# Margin comments on the extinction-ratio penalty, read backwards

**At "fixed bit-error rate".** Let ones and zeros be equally likely and arrive with optical powers $P_1>P_0\ge 0$, constant over each bit. A detector of responsivity $\rho$ turns them into currents. Signal-independent noise here means an added Gaussian current with the same standard deviation $\sigma$ for both symbols. With a decision threshold $t$, the bit-error rate is

$$\mathrm{BER}=\frac14\,\mathrm{erfc}\frac{t-\rho P_0}{\sqrt2\,\sigma}+\frac14\,\mathrm{erfc}\frac{\rho P_1-t}{\sqrt2\,\sigma}.$$

Its derivative with respect to $t$ is half the difference of the two Gaussian densities, negative below the midpoint of the two currents and positive above it. The midpoint is therefore the best threshold, and there

$$\mathrm{BER}=\frac12\,\mathrm{erfc}\frac{Q}{\sqrt2},\qquad Q=\frac{\rho\,(P_1-P_0)}{2\sigma}.$$

Fixing the error rate fixes $Q$, and with it the required difference $P_1-P_0$.

**At "average power".** With $r=P_1/P_0$ and $\bar P=(P_1+P_0)/2$, the difference is $P_1-P_0=2\bar P\,(r-1)/(r+1)$. The sensitivity $S$, defined as the average received power that meets the target error rate, is thus

$$S=\delta\,S_\infty,\qquad S_\infty=\frac{Q\sigma}{\rho},\qquad \delta=\frac{r+1}{r-1}.$$

The penalty $\delta$ tends to 1 as $r\to\infty$. It refers to the average: the required upper level, $P_1=2S_\infty\,r/(r-1)$, rises by a different factor. In optical decibels we write $E=10\log_{10}r$ and $D=10\log_{10}\delta$.

**At what one error-rate curve can reveal.** An attenuator scales both levels and leaves $r$ unchanged. Since $Q=\rho\bar P/(\sigma\delta)$, a whole curve of error rate against received power determines the product $\sigma\delta$ for known $\rho$, and cannot separate its factors. To separate them, we vary $\delta$ in a known way.

Model a directly modulated InP-on-silicon laser by an output proportional to its current minus a threshold $I_{\rm th}$. Assume that the threshold does not depend on the bias and that the output settles in each bit. The drive currents are $I\pm\Delta I/2$, both above threshold. The proportionality factor cancels from $\delta=(P_1+P_0)/(P_1-P_0)$, leaving

$$\delta=\frac{2(I-I_{\rm th})}{\Delta I},\qquad S=k\,(I-I_{\rm th}),\qquad k=\frac{2S_\infty}{\Delta I}.$$

At fixed swing, sensitivity is a straight line in bias.

**At the data.** The following readings are made for this exercise. The swing is $\Delta I=$ 20 mA and the target error rate is 1 × 10⁻¹², which requires $Q=$ 7.03. The responsivity is an assumed 0.8 A/W.

| Setting | Bias $I$ (mA) | Sensitivity $S$ (µW) |
|---|---|---|
| A | 28 | 24.9 |
| B (operating point) | 40 | 45.7 |
| C | 52 | 67.2 |

Each sensitivity has an independent error of standard deviation $u=$ 0.5 µW, and the biases are taken as error-free. The unknowns are the laser threshold, the receiver noise, and the extinction ratio and penalty at B.

**At the inversion.** The biases are equally spaced by $d=$ 12 mA. In a least-squares fit of $S=m+k(I-I_B)$ the offsets $-d,0,d$ sum to zero, so the normal equations decouple:

$$m=\frac{S_A+S_B+S_C}{3},\qquad k=\frac{S_C-S_A}{2d}.$$

This gives $m=$ 45.9 µW and $k=$ 1.76 µW/mA. The model parameters follow from

$$S_\infty=\frac{k\,\Delta I}{2},\quad \sigma=\frac{\rho S_\infty}{Q},\quad I_{\rm th}=I_B-\frac mk,\quad \delta=\frac{m}{S_\infty},\quad r=\frac{\delta+1}{\delta-1}.$$

The last relation shows that the penalty formula is its own inverse. At B we find $\delta=$ 2.61 and $r=$ 2.25.

One combination of the data is left as a check. On a straight line $S_A-2S_B+S_C$ has mean zero and standard deviation $\sqrt6\,u=$ 1.2 µW. The readings give 0.7 µW, within one standard deviation.

**At the error bars.** The variances of $m$ and $k$ are $u^2/3$ and $u^2/(2d^2)$. Their covariance vanishes, because $S_A$ and $S_C$ enter $m$ with equal weights and $k$ with opposite ones. To first order in the errors, $S_\infty$ and $\sigma$ share the relative uncertainty of $k$, which is $\sqrt2\,u/(S_C-S_A)$. Both $\delta$ and $I_B-I_{\rm th}$ are proportional to $m/k$ and have the relative uncertainty

$$\varepsilon=u\sqrt{\frac{1}{3m^2}+\frac{2}{(S_C-S_A)^2}},$$

here 1.8 %. Differentiating the inverse formula gives

$$\frac{\mathrm d\ln r}{\mathrm d\ln\delta}=-\frac{2\delta}{\delta^2-1}=-K,\qquad K=\frac{r^2-1}{2r}.$$

The standard uncertainties in decibels are therefore $u_D=10\,\varepsilon/\ln10$ and $u_E=Ku_D$. The inversion magnifies relative errors when $K>1$, that is, for $r>1+\sqrt2$ or $E>$ 3.83 dB. Here $K=$ 0.900, so it shrinks them.

| Model quantity | Inferred value |
|---|---|
| Extinction $E$ at B | 3.51 ± 0.07 dB |
| Penalty $D$ at B | 4.16 ± 0.08 dB |
| Laser threshold $I_{\rm th}$ | 13.9 ± 0.5 mA |
| Penalty-free sensitivity $S_\infty$ | 17.6 ± 0.3 µW |
| Noise current $\sigma$, for the assumed $\rho$ | 2.00 ± 0.03 µA |

The lowest drive current, 18 mA, lies above the inferred threshold, as the model requires.

The line fitted to the three sensitivities, plotted against bias at the fixed swing $\Delta I=$ 20 mA, falls to $S_\infty$ at $I_{\rm th}+\Delta I/2=$ 23.9 mA, where the lower drive current reaches threshold and the penalty disappears. At higher bias its height in units of $S_\infty$ is the penalty $\delta$, which is 2.61 at B. At lower bias the line is only an extrapolation, whose zero locates $I_{\rm th}$.

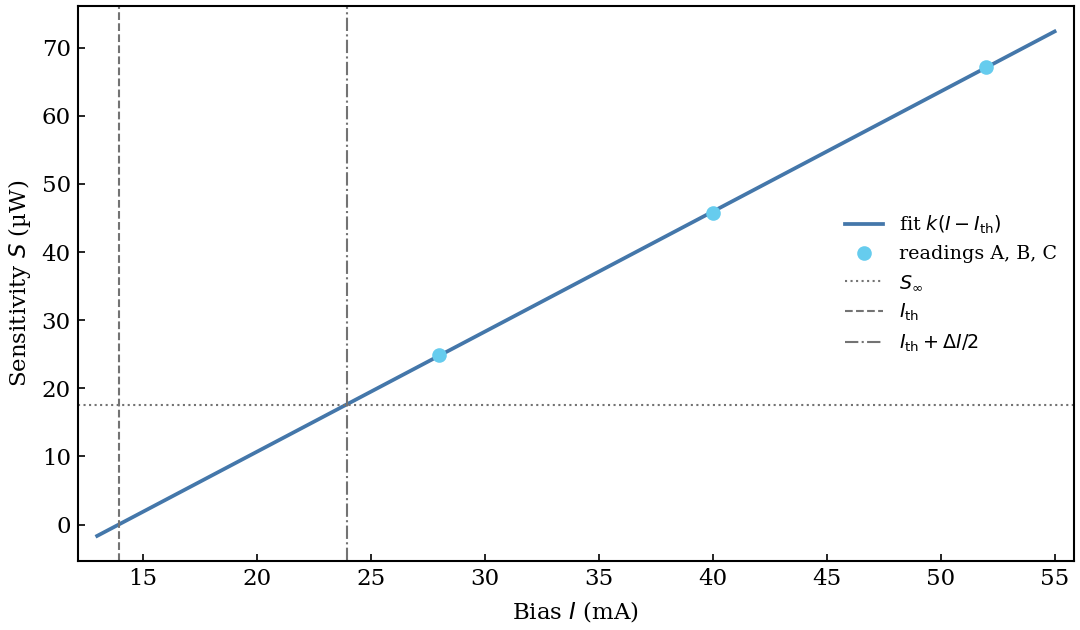

**At the errors that the check cannot see.** Three calibration errors leave the line straight.

- A common gain error of the power meter scales $m$ and $k$ alike. It passes into $S_\infty$ and $\sigma$ and cancels from $\delta$, $r$ and $I_{\rm th}$.
- A common offset $z$ in the readings changes $m$ and leaves $k$ alone. It shifts $\delta$ by $z/S_\infty$ and $I_{\rm th}$ by $-z/k$.
- An error in the swing leaves $I_{\rm th}$ unchanged but enters the penalty through $\delta\propto1/\Delta I$. An independent relative uncertainty $\varepsilon_I$ of the swing adds a contribution $10K\varepsilon_I/\ln10$ to the uncertainty of $E$, in quadrature.

For $\varepsilon_I=$ 3 % that contribution is 0.12 dB, larger than the one from the three readings. With both included, the extinction at the operating point is 3.51 ± 0.14 dB.